# Li extraction from one LiMn$_2$O$_4$ particle: why is my Cottrell intercept negative, and what can I get from it?

I have an exercise on a potential step applied to a single LiMn$_2$O$_4$ particle, treated as a sphere of diameter 5 µm with a standard error of 0.1 µm. At $t=0$ the potential jumps and Li is extracted. The current readings were made for the exercise and rounded to two decimals. Each has an independent standard error of 0.01 nA, rounding included.

| $t$ / s | $i$ / nA |
|---|---|
| 1 | 3.31 |
| 2 | 2.28 |
| 4 | 1.52 |
| 8 | 0.99 |
| 16 | 0.64 |
| 32 | 0.37 |
| 64 | 0.18 |

For a spherical electrode I found

$$i=nFADC^*\left[\frac{1}{\sqrt{\pi Dt}}+\frac1{r_0}\right],$$

so a plot of $i$ against $t^{-1/2}$ should have a positive intercept. Mine is negative. What are the diffusion coefficient $D$ and the drop in Li concentration at the surface, and how uncertain are they?

---

## Answer

Your formula describes diffusion *outside* a sphere. Here Li diffuses *inside* it, and the $1/r_0$ term changes sign. The negative intercept is therefore a second piece of data: with the slope and the radius, it fixes both unknowns.

### The model

Take a uniform initial concentration $C_0$, a constant $D$, and a surface concentration that jumps to $C_s$ at $t=0$ and stays there. All the current comes from Li extraction, one electron per Li, and is counted positive. Write $\Delta C=C_0-C_s>0$ and $c=C-C_0$.

With $u=rc$, the spherical diffusion equation becomes the planar one,

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial r^2},\qquad u(0,t)=0,\quad u(r_0,t)=-r_0\,\Delta C .$$

The condition at the centre holds because $c$ is finite there. A Laplace transform in time, with $q=\sqrt{s/D}$, gives

$$\bar c=-\frac{r_0\,\Delta C}{s\,r}\,\frac{\sinh qr}{\sinh qr_0}.$$

The outward flux at the surface is $J=-D\,\partial c/\partial r$, so

$$\bar J=\frac{D\,\Delta C}{s}\left[q\coth qr_0-\frac1{r_0}\right].$$

Now expand $\coth qr_0=1+2\sum_{m\ge1}e^{-2mqr_0}$ and invert term by term. With $A=4\pi r_0^2$,

$$i=FAD\,\Delta C\left[\frac{1+2\sum_{m\ge1}e^{-m^2r_0^2/(Dt)}}{\sqrt{\pi Dt}}-\frac1{r_0}\right].$$

For $t\ll r_0^2/D$ the exponentials drop out:

$$i\simeq FAD\,\Delta C\left[\frac{1}{\sqrt{\pi Dt}}-\frac1{r_0}\right].$$

**Where the sign comes from.** The surface gradient is

$$\frac{\partial c}{\partial r}=\frac1{r_0}\frac{\partial u}{\partial r}-\frac{u}{r_0^2},$$

and its last term equals $+\Delta C/r_0$ in both geometries. Outside the sphere, the flux to the surface is $+D\,\partial c/\partial r$, which gives your plus sign and, in an unbounded medium, the steady current $4\pi nFDC^*r_0$. Inside, the flux to the surface is $-D\,\partial c/\partial r$, which gives the minus sign.

### From the line to the parameters

Let $t_0=1$ s and $x=\sqrt{t_0/t}$, so that slope and intercept are both currents:

$$i=Sx-B,\qquad S=FA\,\Delta C\sqrt{\frac{D}{\pi t_0}},\qquad B=4\pi r_0FD\,\Delta C .$$

Two combinations do not need the radius. One is the diffusion time $\tau=r_0^2/D$. The other is the charge $Q=\tfrac43\pi r_0^3F\,\Delta C$ that would pass if the whole particle reached $C_s$:

$$\tau=\pi t_0\frac{S^2}{B^2},\qquad Q=\frac{\pi t_0}{3}\frac{S^2}{B}.$$

The radius then gives

$$D=\frac{r_0^2}{\tau},\qquad \Delta C=\frac{3Q}{4\pi r_0^3F}.$$

### The fit

All readings have the same error, so use unweighted least squares. With $X=\sum_k(x_k-\bar x)^2$,

$$S=\frac1X\sum_k(x_k-\bar x)\,i_k,\qquad B=S\bar x-\bar i .$$

The seven readings give

- $S=$ 3.58 nA and $B=$ 0.264 nA
- $\tau=$ 576 s and $Q=$ 50.7 nC

With $r_0=$ 2.50 µm, these become

- $D=$ 1.09 × 10⁻¹⁰ cm²/s
- $\Delta C=$ 0.00803 mol/cm³

Two checks:

1. **Scatter.** The residual standard deviation, with $7-2=5$ degrees of freedom, is 0.0096 nA. This is below the stated reading error.
2. **Short time.** Each omitted term grows with $t$ as long as $t<2m^2\tau$, so the last reading is the worst case. Since $m^2\ge m$, a geometric series bounds the omitted current there by
$$\frac{S\,x}{1}\,\frac{2}{e^{\tau/t}-1}.$$
With the fitted values this is 1.1 × 10⁻⁴ nA, again below the reading error.

$x=\sqrt{t_0/t}$ runs along the horizontal axis of the plot, with $\tau$ and $Q$ held at their fitted values of 576 s and 50.7 nC. The readings follow the straight line, which continues to $-B=$ −0.264 nA at $x=0$. The full current leaves this line at times beyond the last reading and falls to zero, so the negative intercept is an extrapolation and not a current that ever flows.

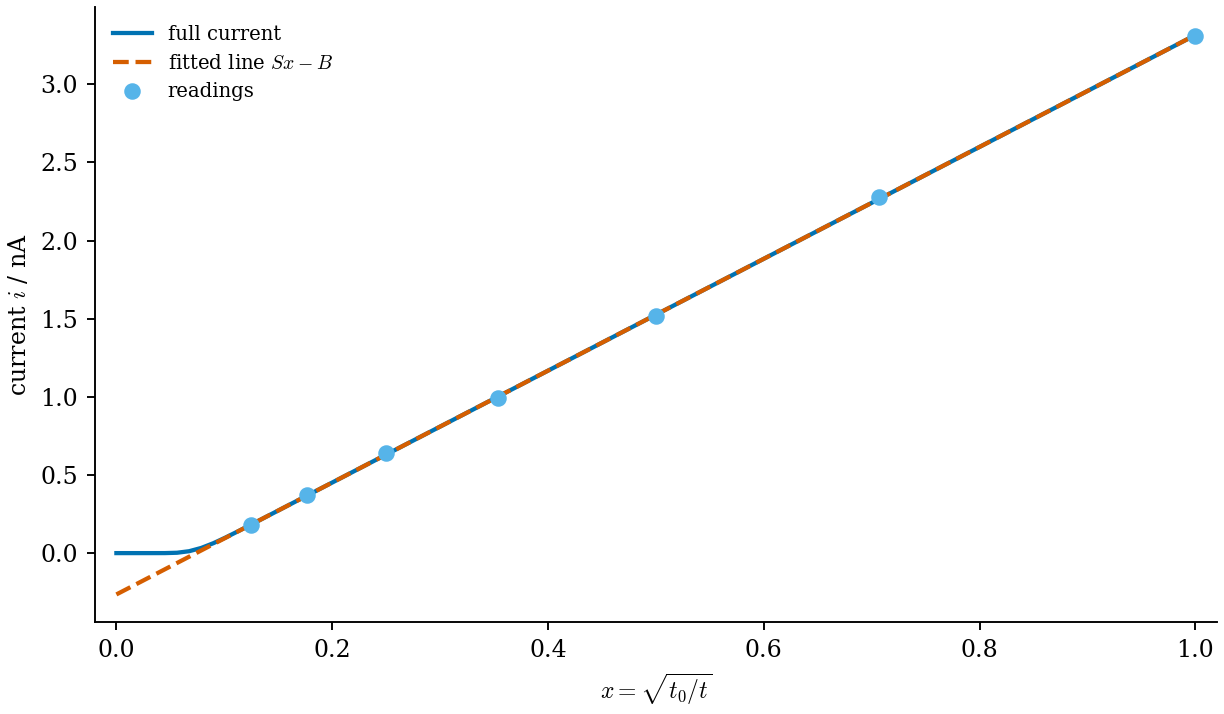

### How the errors carry through

Let $\sigma$ be the standard error of one reading. Both $S$ and $B$ are linear in the readings, and for $N=7$ independent readings

$$\sigma_S^2=\frac{\sigma^2}{X},\qquad \sigma_B^2=\sigma^2\left(\frac1N+\frac{\bar x^2}{X}\right),\qquad \operatorname{cov}(S,B)=\frac{\bar x\,\sigma^2}{X}.$$

The covariance is positive: a steeper line also cuts the axis lower. Here $\sigma_S=$ 0.013 nA and $\sigma_B=$ 0.0069 nA. The intercept lies 38 standard errors below zero, so its sign is no accident of the scatter.

To first order, the logarithms of the results change by

$$d\ln\tau=2\,d\ln S-2\,d\ln B,\qquad d\ln Q=2\,d\ln S-d\ln B .$$

Squaring and averaging gives the relative variances

$$\rho_\tau^2=4\left[\frac{\sigma_S^2}{S^2}+\frac{\sigma_B^2}{B^2}-\frac{2\operatorname{cov}(S,B)}{SB}\right],$$

$$\rho_Q^2=\frac{4\sigma_S^2}{S^2}+\frac{\sigma_B^2}{B^2}-\frac{4\operatorname{cov}(S,B)}{SB}.$$

The radius has a relative error $\rho_r$ equal to that of the diameter, and it is independent of the current readings. Since $D\propto r_0^2/\tau$ and $\Delta C\propto Q/r_0^3$,

$$\rho_D^2=\rho_\tau^2+4\rho_r^2,\qquad \rho_{\Delta C}^2=\rho_Q^2+9\rho_r^2 .$$

| Quantity | From the currents / % | From the radius / % | Total / % |
|---|---|---|---|
| $D$ | 4.6 | 4.0 | 6.1 |
| $\Delta C$ | 2.0 | 6.0 | 6.3 |

Keep the covariance. Without it, the current part of the error in $D$ would come out as 5.2 %, which is too large.

### Result

- $D=$ 1.09 × 10⁻¹⁰ cm²/s, standard error 6.6 × 10⁻¹² cm²/s
- $\Delta C=$ 0.00803 mol/cm³, standard error 5.1 × 10⁻⁴ mol/cm³

These values belong to the made-up readings and the model above. For $\Delta C$, the radius contributes more error than the currents do, because it enters cubed. A better measurement of the diameter would therefore sharpen $\Delta C$ most, while $\tau$ and $Q$ would stay as they are.